# Imaginary-time projection with a non-Hermitian Hamiltonian

## Premises

Let $\hat H$ be a real Hermitian Hamiltonian and $\hat\tau$ a real correlator that is diagonal in the particle coordinates. The substitution $\Psi=e^{\hat\tau}\Phi$ turns $\hat H\Psi=E\Psi$ into an eigenvalue problem for the transcorrelated operator $e^{-\hat\tau}\hat He^{\hat\tau}$. Its adjoint is $e^{\hat\tau}\hat He^{-\hat\tau}$, so it is non-Hermitian unless $\hat H$ commutes with $e^{2\hat\tau}$.

Let $H_{\rm TC}$ be the matrix of this operator in a real orthonormal basis of $M$ functions. Restriction to a subspace is not a similarity transformation, so we admit complex eigenvalues. We assume the following.

1. $H_{\rm TC}$ is diagonalisable, with eigenvalues $E_0,\dots,E_{M-1}$ ordered by increasing real part.
2. $E_0$ is nondegenerate, and $\operatorname{Re}E_n>\operatorname{Re}E_0$ for all $n\ge1$.
3. The starting vector $c(0)$, a reference vector $\phi$ and a constant energy shift $S$ are real.

The imaginary time $\beta$ has the dimension of an inverse energy, and norms are Euclidean.

The nonreal eigenvalues of a real matrix come in conjugate pairs with equal real parts. Premise 2 therefore makes $E_0$ real. We write the gaps as

$$\Delta_n=E_n-E_0=\kappa_n+i\omega_n,\qquad 0<\kappa_1\le\kappa_2\le\dots$$

By premise 1 the right eigenvectors $|R_n\rangle$ form the columns of an invertible matrix. The rows $\langle L_n|$ of its inverse are left eigenvectors, $\langle L_n|H_{\rm TC}=E_n\langle L_n|$. Multiplying the matrix and its inverse in both orders gives

$$\langle L_m|R_n\rangle=\delta_{mn},\qquad \sum_n|R_n\rangle\langle L_n|=1. \tag{1}$$

We choose real eigenvectors for real eigenvalues and conjugate eigenvectors for conjugate eigenvalues.

## Convergence of the vector

The imaginary-time equation and its solution are

$$\frac{dc}{d\beta}=-(H_{\rm TC}-S)\,c,\qquad c(\beta)=e^{-\beta(H_{\rm TC}-S)}c(0).$$

By (1), $c(0)=\sum_na_n|R_n\rangle$ with $a_n=\langle L_n|c(0)\rangle$. The exponential multiplies each eigenvector by $e^{-\beta(E_n-S)}$. Taking out the factor that belongs to $n=0$ gives

$$c(\beta)=e^{-\beta(E_0-S)}\Big[a_0|R_0\rangle+\sum_{n\ge1}a_ne^{-\beta\Delta_n}|R_n\rangle\Big]. \tag{2}$$

For $\beta\ge0$ each excited term contains a factor of modulus $|e^{-\beta\Delta_n}|=e^{-\beta\kappa_n}\le e^{-\beta\kappa_1}$. If $a_0\ne0$, the triangle inequality yields

$$\Big\|\frac{e^{\beta(E_0-S)}}{a_0}\,c(\beta)-R_0\Big\|\le e^{-\beta\kappa_1}\sum_{n\ge1}\Big|\frac{a_n}{a_0}\Big|\,\|R_n\|. \tag{3}$$

The direction of $c(\beta)$ thus tends to that of the right ground vector, whatever the shift. For $S=E_0$ the vector itself tends to $a_0|R_0\rangle$. Its norm diverges for $S>E_0$ and tends to zero for $S<E_0$.

If $a_0=0$, equation (2) gives $\langle L_0|c(\beta)\rangle=0$ for all $\beta$. The normalised vector then stays in a closed subspace that does not contain $|R_0\rangle$, because $\langle L_0|R_0\rangle=1$. Hence **the projection reaches the right ground vector if and only if $\langle L_0|c(0)\rangle\ne0$.**

The overlap with $|R_0\rangle$ cannot replace this condition. To see this, take $\Delta>0$, a real $r\ne0$ and

$$H_{\rm TC}=\Delta\begin{pmatrix}0&r\\0&1\end{pmatrix}. \tag{4}$$

Here $E_0=0$ and $E_1=\Delta$. The right eigenvectors are $(1,0)^T$ and $(r,1)^T$, and the left ones are $(1,-r)$ and $(0,1)$. The start $(0,1)^T$ is orthogonal to $|R_0\rangle$ but converges to its direction, since $a_0=-r$. The start $(r,1)^T$ overlaps $|R_0\rangle$ but has $a_0=0$ and keeps its direction.

## The projected energy

Suppose that $a_0\ne0$ and $\langle\phi|R_0\rangle\ne0$. Wherever its denominator is nonzero, the projected energy is defined as

$$E(\beta)=\frac{\langle\phi|H_{\rm TC}|c(\beta)\rangle}{\langle\phi|c(\beta)\rangle}.$$

Insert (2). The prefactor cancels, and with it the shift. Subtracting $E_0$ replaces each $E_n$ in the numerator by $\Delta_n$, which removes the term $n=0$. Division of numerator and denominator by $a_0\langle\phi|R_0\rangle$ leaves

$$E(\beta)-E_0=\frac{\sum_{n\ge1}\rho_n\Delta_ne^{-\beta\Delta_n}}{1+\sum_{n\ge1}\rho_ne^{-\beta\Delta_n}},\qquad \rho_n=\frac{\langle\phi|R_n\rangle\,a_n}{\langle\phi|R_0\rangle\,a_0}. \tag{5}$$

Put $A=\sum_{n\ge1}|\rho_n|$ and $B=\sum_{n\ge1}|\rho_n\Delta_n|$. The modulus of the numerator is at most $Be^{-\beta\kappa_1}$, and that of the denominator is at least $1-Ae^{-\beta\kappa_1}$. Once the latter is positive,

$$|E(\beta)-E_0|\le\frac{B\,e^{-\beta\kappa_1}}{1-A\,e^{-\beta\kappa_1}},\qquad \kappa_1=\operatorname{Re}(E_1-E_0). \tag{6}$$

**The error therefore decays at least as fast as $e^{-\beta\operatorname{Re}(E_1-E_0)}$.** Levels with $\rho_n=0$ drop out of (5), so $\kappa_1$ may be replaced in (6) by the smallest $\kappa_n$ among the remaining levels.

For $\rho_1\ne0$ we obtain the leading term in two cases. If $E_1$ is real and $\kappa_2>\kappa_1$, a single term of the numerator decays most slowly, while the denominator tends to 1:

$$E(\beta)-E_0=\rho_1\Delta_1e^{-\beta\kappa_1}+o(e^{-\beta\kappa_1}). \tag{7}$$

If $E_1$ and $E_2=E_1^*$ are a conjugate pair and all further levels have larger real parts, premise 3 gives $\rho_2=\rho_1^*$. The two terms add to twice the real part of either:

$$E(\beta)-E_0=2|\rho_1\Delta_1|\,e^{-\beta\kappa_1}\cos(\omega_1\beta-\theta)+o(e^{-\beta\kappa_1}),\qquad \theta=\arg(\rho_1\Delta_1).$$

The real part of the gap sets the envelope, and the imaginary part sets the frequency at which the error changes sign.

For a Hermitian matrix and $\phi=c(0)$, the weights are $\rho_n=|a_n/a_0|^2\ge0$ with orthonormal eigenvectors, and (5) gives $E(\beta)\ge E_0$. This bound is lost without Hermiticity, even for a real spectrum. For the matrix (4) with $\phi=c(0)=(1,1)^T$,

$$E(\beta)-E_0=\frac{\Delta\,(1+r)\,e^{-\beta\Delta}}{1-r+(1+r)\,e^{-\beta\Delta}},$$

which is negative for all $\beta\ge0$ when $r<-1$.

## The linear propagator

Expanding the exponential to first order in a step $\delta>0$ defines the iteration

$$c_{k+1}=Gc_k,\qquad G=1-\delta\,(H_{\rm TC}-S),\qquad c_0=c(0).$$

The matrix $G$ has the same eigenvectors as $H_{\rm TC}$, with eigenvalues

$$g_0=1-\delta\,(E_0-S),\qquad g_n=g_0-\delta\Delta_n.$$

Hence $c_k=\sum_na_ng_n^k|R_n\rangle$. For $g_0\ne0$, equation (5) holds with $e^{-\beta\Delta_n}$ replaced by $(g_n/g_0)^k$.

If $|g_n|<|g_0|$ for all $n\ge1$, these ratios tend to zero. The limiting direction is then $|R_0\rangle$ and the limiting energy is $E_0$, with no error from the finite step. If some $|g_n|\ge|g_0|$, a start with $a_n\ne0$ retains that component relative to the ground component. The strict inequalities are thus necessary and sufficient for convergence from every start with $a_0\ne0$.

Since $g_0$ is real,

$$|g_n|^2-g_0^2=(g_0-\delta\kappa_n)^2+\delta^2\omega_n^2-g_0^2=\delta\,\big(\delta|\Delta_n|^2-2g_0\kappa_n\big).$$

This is negative when $\delta<2g_0\kappa_n/|\Delta_n|^2$. For $S=E_0$ we have $g_0=1$, and the conditions for all levels combine into

$$\boxed{\;\delta<\delta_c=\min_{n\ge1}\frac{2\operatorname{Re}(E_n-E_0)}{|E_n-E_0|^2}\;} \tag{8}$$

For a general shift they read $\delta<g_0\delta_c$. Inserting $g_0$ and dividing by $\delta\,\delta_c$ gives

$$\frac1\delta>\frac1{\delta_c}+E_0-S.$$

Condition (8) is therefore sufficient for any $S\ge E_0$, while a shift below $E_0$ tightens it.

For a real spectrum, (8) reduces to $\delta_c=2/(E_{M-1}-E_0)$, so the highest level sets the limit. A complex pair imposes the limit $2\kappa_n/(\kappa_n^2+\omega_n^2)$, which tends to zero as $\kappa_n\to0$ at fixed $\omega_n\ne0$. A pair whose real part lies close to $E_0$ can thus restrict the step more than the highest level does.

## Matrix product states

For $N$ sites with $d$ states $\sigma_j$ each, a matrix product state writes the amplitudes as

$$c(\sigma_1,\dots,\sigma_N)=T_1^{\sigma_1}T_2^{\sigma_2}\cdots T_N^{\sigma_N},$$

where the first factor is a row and the last is a column. Successive singular value decompositions bring any vector to this form. The matrix dimension at bond $j$ is then the rank of the amplitude array with row index $(\sigma_1,\dots,\sigma_j)$ and column index $(\sigma_{j+1},\dots,\sigma_N)$, which is at most $d^{\min(j,N-j)}$. If the allowed bond dimension is at least $d^{\lfloor N/2\rfloor}$, nothing is discarded and the preceding results apply unchanged.

With a smaller bond dimension, compression adds an error vector to each step, $c_{k+1}=Gc_k+\eta_k$. Take $S=E_0$ and suppose that $|\langle L_n|\eta_k\rangle|\le\epsilon_n$ for all $k$. Projecting the recursion on $\langle L_n|$ and summing the geometric series gives, for $|g_n|\ne1$,

$$|\langle L_n|c_k\rangle|\le|g_n|^k|a_n|+\epsilon_n\frac{1-|g_n|^k}{1-|g_n|}.$$

Under (8), the right side tends to $\epsilon_n/(1-|g_n|)$ for each excited level. If instead $|g_n|>1$, an error introduced into level $n$ grows by that factor in each later step, even when $a_n=0$. The step limit therefore also concerns levels that are absent from the starting vector.

## Illustration: a model H₆ chain

We model an open chain of six hydrogen atoms by one localised electron per atom, with an assumed antiferromagnetic exchange constant $K>0$ that serves as the energy unit. With spin operators $\mathbf s_j$ in units of $\hbar$,

$$\hat H=K\sum_{j=1}^{5}\Big(\mathbf s_j\cdot\mathbf s_{j+1}-\tfrac14\Big).$$

All numbers below belong to this model. We use the 20 configurations with three up spins and three down spins. Let $\nu_p$ count the antiparallel neighbour pairs in configuration $p$, and let $\hat\tau$ be diagonal with elements $\lambda\nu_p$, with an assumed strength $\lambda$ = 0.4. Then

$$(H_{\rm TC})_{pp}=-\frac{K}{2}\,\nu_p,\qquad (H_{\rm TC})_{pq}=\frac{K}{2}\,e^{\lambda(\nu_q-\nu_p)}$$

when $p$ and $q$ differ by the exchange of one antiparallel neighbour pair. The other elements vanish.

The basis spans the whole sector, so $H_{\rm TC}$ is similar to the symmetric matrix of $\hat H$ and has a real spectrum. In terms of the orthonormal eigenvectors $\psi_n$ of that matrix, $|R_n\rangle=e^{-\hat\tau}|\psi_n\rangle$ and $\langle L_n|=\langle\psi_n|e^{\hat\tau}$. Each bond term has eigenvalues $-K$ and $0$ and annihilates the vector of equal amplitudes, so the highest level is $E_{19}=0$. Diagonalisation gives $E_0/K$ = −3.7436, $\Delta_1/K$ = 0.4916 and $\Delta_2/K$ = 1.072. The cosine of the angle between the left and right ground vectors is 0.810.

As both start and reference we take a product over the atom pairs (1,2), (3,4) and (5,6), which is a matrix product state of bond dimension 2:

$$c(0)=\phi=\big(2\,|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle\big)^{\otimes3}.$$

We allow bond dimension $2^3=8$, so no compression error arises. The normalised overlap $|\langle L_0|c(0)\rangle|/(\|L_0\|\,\|c(0)\|)$ is 0.817, and the projection converges. The weights of the first and last excited levels are $\rho_1$ = 0.249 and $\rho_{19}$ = −0.00640. The table compares the error under the exponential propagator with the leading term of (7).

| $\beta K$ | $[E(\beta)-E_0]/K$ | $\rho_1\Delta_1e^{-\beta\Delta_1}/K$ |
|---|---|---|
| 2 | 0.05021 | 0.04582 |
| 4 | 0.01704 | 0.01714 |
| 8 | 0.002390 | 0.002400 |
| 16 | 4.701 × 10⁻⁵ | 4.701 × 10⁻⁵ |

In the last row the two agree within one percent.

For the linear propagator with $S=E_0$, equation (8) gives $\delta_c=2/|E_0|$, so that $\delta_cK$ = 0.5342. At $\delta/\delta_c$ = 0.95, the excited factor of largest modulus is $g_{19}$ = −0.90. After $k$ = 128 steps the energy error is −3.33 × 10⁻⁸ in units of $K$, and the single term $\rho_{19}\Delta_{19}g_{19}^k$ gives −3.33 × 10⁻⁸. The projected energy lies below $E_0$, as the negative weight $\rho_{19}$ and the even $k$ require.

At $\delta/\delta_c$ = 1.05, the factor is $g_{19}$ = −1.1. After the same number of steps the error is 3.747 in units of $K$, within one percent of $\Delta_{19}/K$ = 3.744. With this step the iteration selects the highest level of the chain in place of the ground state.

The figure compares the modulus of the energy error from the full iteration with that from (5), with factors $g_n^k$ and only the excited levels 1 and 19 kept, as a function of the step at $S=E_0$, $\lambda$ = 0.4 and a smaller number of steps, $k$ = 64. The error falls with increasing step while level 1 dominates, changes sign at the dip, and rises again already below $\delta_c$ as level 19 takes over. Beyond $\delta_c$ it passes through a pole, where the negative weight $\rho_{19}$ makes the denominator vanish, and then settles near $\Delta_{19}$.

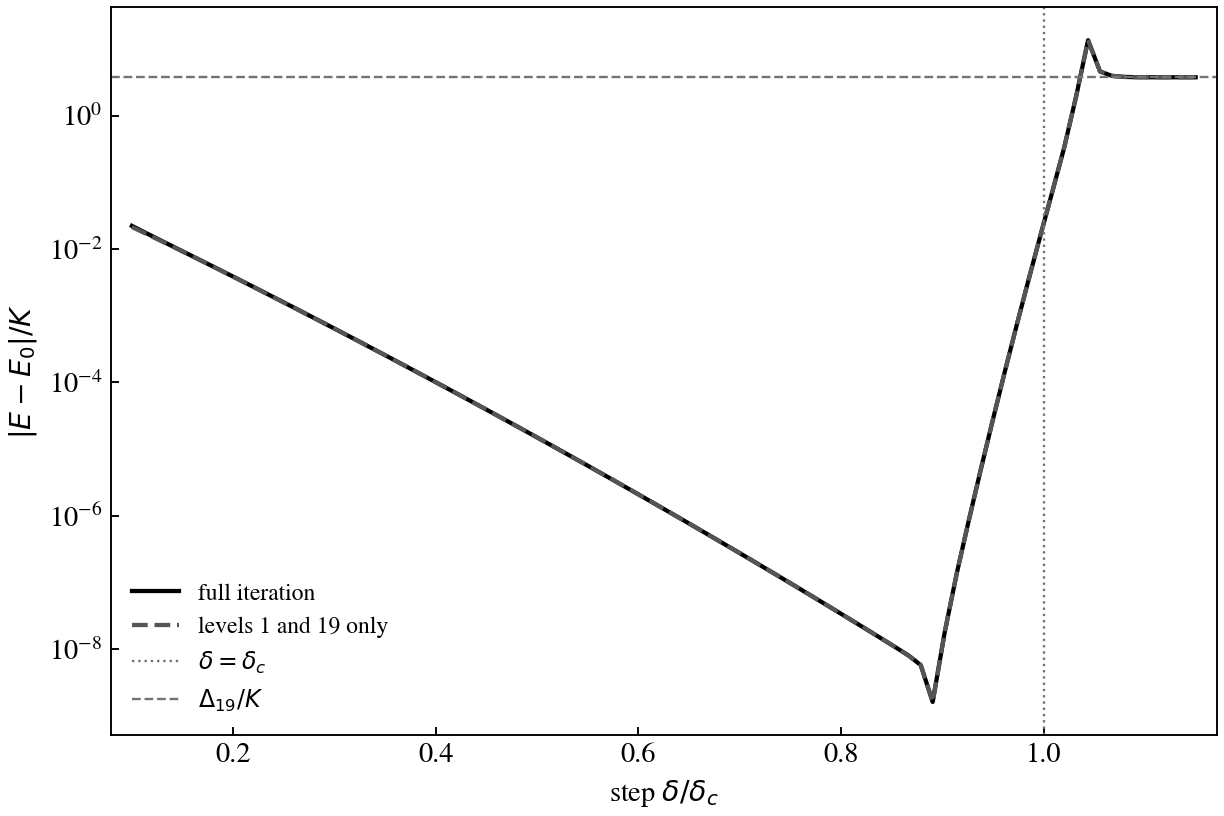

